# Waveform-independent area of a capacitive noise pulse

For constant resistances and capacitances, the time integral of the noise voltage on a held victim wire follows from integrating the current balance over the whole pulse. It depends on the resistances of the victim, the coupling capacitances and the height of the aggressor transition.

## Premises and conventions

1. The victim is a tree of positive, constant resistances. Its root is a constant voltage level, reached through the driver, which is a constant resistance. All victim voltages $v_i(t)$, $i=1,\dots,n$, are measured from that level.
2. Node $i$ has a constant capacitance $C_{gi}\ge 0$ to fixed potentials and a constant capacitance $C_{ci}\ge 0$ to an aggressor node of voltage $a_i(t)$. The sum $C_i=C_{gi}+C_{ci}$ is positive, and the victim has no other capacitors.
3. The victim is quiet at the start: $v_i(0)=0$.
4. Each $a_i(t)$ is continuous and piecewise continuously differentiable, with $\int_0^\infty|a_i'|\,dt$ finite. Its total change is $a_i(\infty)-a_i(0)=V$, the same for all coupled nodes. The waveforms between these end values may differ from node to node.

The quantity sought is the signed area $A_k=\int_0^\infty v_k\,dt$, in volt-seconds.

## Step 1: Node equations

The current leaving node $i$ through the resistors is $\sum_j G_{ij}v_j$, where $G$ is the conductance matrix of the tree including the driver. The capacitors carry away $C_{gi}v_i'+C_{ci}(v_i'-a_i')$. Kirchhoff's current law sets the total to zero:

$$
\sum_j G_{ij}v_j + C_i v_i' = C_{ci}\,a_i' .
$$

The matrix $G$ is symmetric. The product $v^{T}Gv$ is the sum of (voltage difference)$^2$/(resistance) over all resistors. It vanishes only if every node sits at the root level, because every node is connected to the root. Hence $G$ is positive definite and has an inverse.

## Step 2: The noise dies out

Let $C$ be the diagonal matrix of the $C_i$, and set $u=C^{1/2}v$. The node equations become

$$
u'=-Ku+f,\qquad K=C^{-1/2}GC^{-1/2},\qquad f_i=C_i^{-1/2}C_{ci}a_i' .
$$

$K$ is symmetric and positive definite. With $\mu>0$ its smallest eigenvalue, $e^{-Kt}$ shortens every vector at least by the factor $e^{-\mu t}$. Since $u(0)=0$,

$$
|u(t)|\le\int_0^t e^{-\mu(t-s)}|f(s)|\,ds
\le e^{-\mu t/2}\int_0^{t/2}|f|\,ds+\int_{t/2}^{t}|f|\,ds .
$$

By premise 4, $|f|$ has a finite integral over all times. Both terms therefore tend to zero, and so $v_i(t)\to 0$ for every node.

## Step 3: Integrate the current balance

Integration of the node equation from 0 to $T$ gives

$$
\sum_j G_{ij}\int_0^T v_j\,dt + C_i\,[v_i(T)-v_i(0)] = C_{ci}\,[a_i(T)-a_i(0)] .
$$

As $T\to\infty$, the bracket on the left vanishes by premise 3 and Step 2. The bracket on the right tends to $V$ at every coupled node. Because $G$ is invertible, the integrals of the $v_j$ converge, and

$$
\sum_j G_{ij}A_j = C_{ci}V .
$$

The ground capacitance has dropped out: the charge it takes up during the pulse is returned by the end. The edge shape and duration have dropped out because the aggressor enters through its end values.

## Step 4: Invert the conductance matrix

Let $R=G^{-1}$. By this definition, $R_{kj}$ is the voltage at node $k$ per unit direct current injected at node $j$, with no current injected elsewhere.

In a tree, the injected current has one path to the root. It flows through the resistors on the path from $j$ to the root and through no others. The voltage at $k$ is the sum of the drops along the path from $k$ to the root, and the resistors shared by the two paths are the ones that contribute. Thus

$$
R_{kj}=\text{resistance common to the paths root–}k\text{ and root–}j .
$$

The driver resistance belongs to every such path. Multiplying the equation of Step 3 by $R$ gives the result:

$$
\boxed{A_k=\int_0^\infty v_k\,dt=V\sum_j R_{kj}C_{cj}}
$$

## Step 5: When the integral is a geometric area

Write $M=C^{-1}G$. Its off-diagonal entries are zero or negative. For a sufficiently large number $\sigma$, the matrix $\sigma I-M$ has no negative entry, and neither has

$$
e^{-Mt}=e^{-\sigma t}e^{(\sigma I-M)t},\qquad t\ge0 .
$$

The solution of the node equations is

$$
v(t)=\int_0^t e^{-M(t-s)}\,C^{-1}b(s)\,ds,\qquad b_i=C_{ci}a_i' .
$$

If all aggressor voltages rise without reversal, then $b_i\ge0$ and $v_k\ge0$. In that case $A_k$ is the area under the pulse. For a reversing waveform, the boxed result gives the signed area.

## Added receiver capacitance

A constant receiver capacitance $C_L$ from node $m$ to a fixed potential replaces $C_{gm}$ by $C_{gm}+C_L$. It changes neither $R_{kj}$ nor $C_{cj}$, so every $A_k$ stays the same. For a positive pulse of peak $v_{\rm pk}$, define the equivalent width $w_k=A_k/v_{\rm pk}$. If the added capacitance lowers the peak, the width grows by the inverse factor.

## Numerical illustration

A model victim has two nodes in series, with the receiver at node 2. All its resistances and capacitances are assumed:

| Element | Assumed value |
|---|---|
| Driver resistance $R_d$ | 2000 Ω |
| Wire resistance $R_1$, driver to node 1 | 500 Ω |
| Wire resistance $R_2$, node 1 to node 2 | 500 Ω |
| Coupling capacitances $C_{c1}$, $C_{c2}$ | 2 fF, 3 fF |
| Ground capacitance $C_{g1}=C_{g2}$ | 2 fF |
| Added receiver capacitance $C_L$ | 4 fF |

Both aggressor nodes rise linearly by $V=$ 0.7 V in $\tau=$ 20 ps.

**Area.** With $R_a=R_d+R_1$, the shared resistances are $R_{21}=R_a$ and $R_{22}=R_a+R_2$. Therefore

$$
A_2=V\,[R_aC_{c1}+(R_a+R_2)C_{c2}] .
$$

The two products are 5 ps and 9 ps, which gives $A_2=$ 9.80 V ps with or without $C_L$.

**Waveform.** Let $A$ be the vector of the two areas. By Step 3, $(MA)_i=VC_{ci}/C_i$. Substitution in the node equations then confirms

$$
v(t)=\frac{1}{\tau}\left(I-e^{-Mt}\right)A\quad(0\le t\le\tau),
$$

$$
v(t)=\frac{1}{\tau}\left(e^{-M(t-\tau)}-e^{-Mt}\right)A\quad(t\ge\tau).
$$

The eigenvalues of $M$ are

$$
\lambda_{1,2}=\frac{S\mp\sqrt{S^2-4D}}{2},\quad
S=\frac{1/R_a+1/R_2}{C_1}+\frac{1}{R_2C_2},\quad
D=\frac{1}{R_aR_2C_1C_2},
$$

where $C_2$ includes $C_L$ when it is present. The second component of $e^{-Mt}A$ is $g(t)=pe^{-\lambda_1t}+qe^{-\lambda_2t}$. Its initial value is $A_2$ and its initial slope is $-s$, with $s=VC_{c2}/C_2$. These two conditions give

$$
p=\frac{\lambda_2A_2-s}{\lambda_2-\lambda_1},\qquad
q=\frac{s-\lambda_1A_2}{\lambda_2-\lambda_1}.
$$

**Peak.** During the ramp, $v'=e^{-Mt}MA/\tau$ has no negative component, so $v_2$ does not fall. After the ramp,

$$
\tau e^{\lambda_1t}v_2'=-\lambda_1p(e^{\lambda_1\tau}-1)-\lambda_2q(e^{\lambda_2\tau}-1)e^{-(\lambda_2-\lambda_1)t}.
$$

The right side is monotonic in $t$. For the present values $p>0$, so its late-time limit is negative. It is also negative just after $t=\tau$, since there $\lambda_1pe^{-\lambda_1\tau}+\lambda_2qe^{-\lambda_2\tau}<s$ in both cases. It is thus negative throughout, and the peak lies at the end of the ramp:

$$
v_{\rm pk}=\frac{A_2-g(\tau)}{\tau}.
$$

Evaluating this peak and integrating the waveform numerically gives:

| Added capacitance | Peak at node 2 | Equivalent width | Integrated area |
|---|---|---|---|
| 0 | 278 mV | 35.3 ps | 9.80 V ps |
| 4 fF | 208 mV | 47.0 ps | 9.80 V ps |

**A different edge.** Now let both aggressor voltages follow $a(t)-a(0)=V(1-e^{-t/\tau})$, with the receiver capacitance in place. Numerical solution of the node equations over a span of 40 $\tau$ gives an area of 9.80 V ps, in agreement with the boxed result.

For the linear ramp of 20 ps, the receiver capacitance in this model lowers the peak by 24.9 percent and lengthens the equivalent width by the factor 1.33, while the area remains $V\sum_jR_{2j}C_{cj}$.

With the receiver capacitance added, the pulse is lower at its peak but decays more slowly, so that the two curves cross and enclose equal areas with the time axis. Plotted is the noise voltage $v_2(t)$ at node 2 without $C_L$ and with $C_L=$ 4 fF, for the linear ramp of 0.7 V in 20 ps and the other element values as in the table of assumed values.

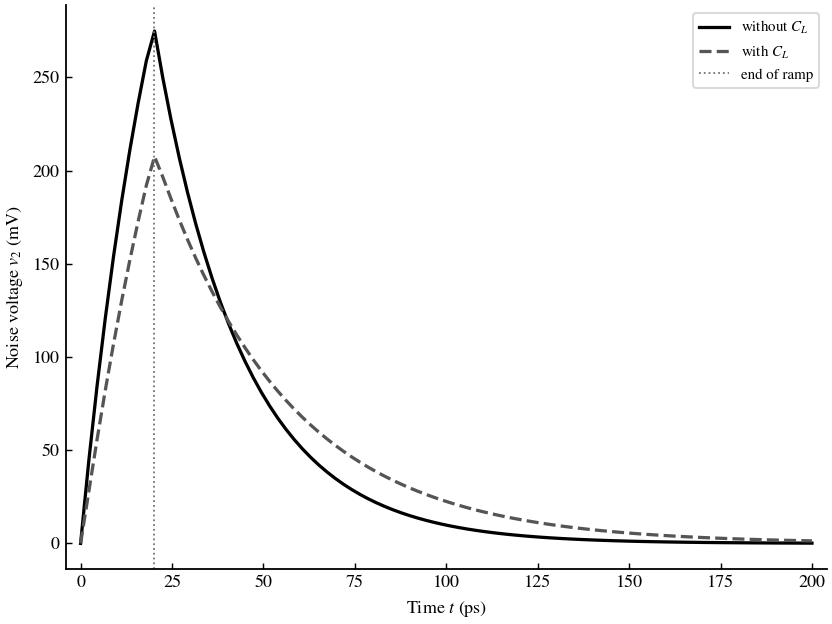

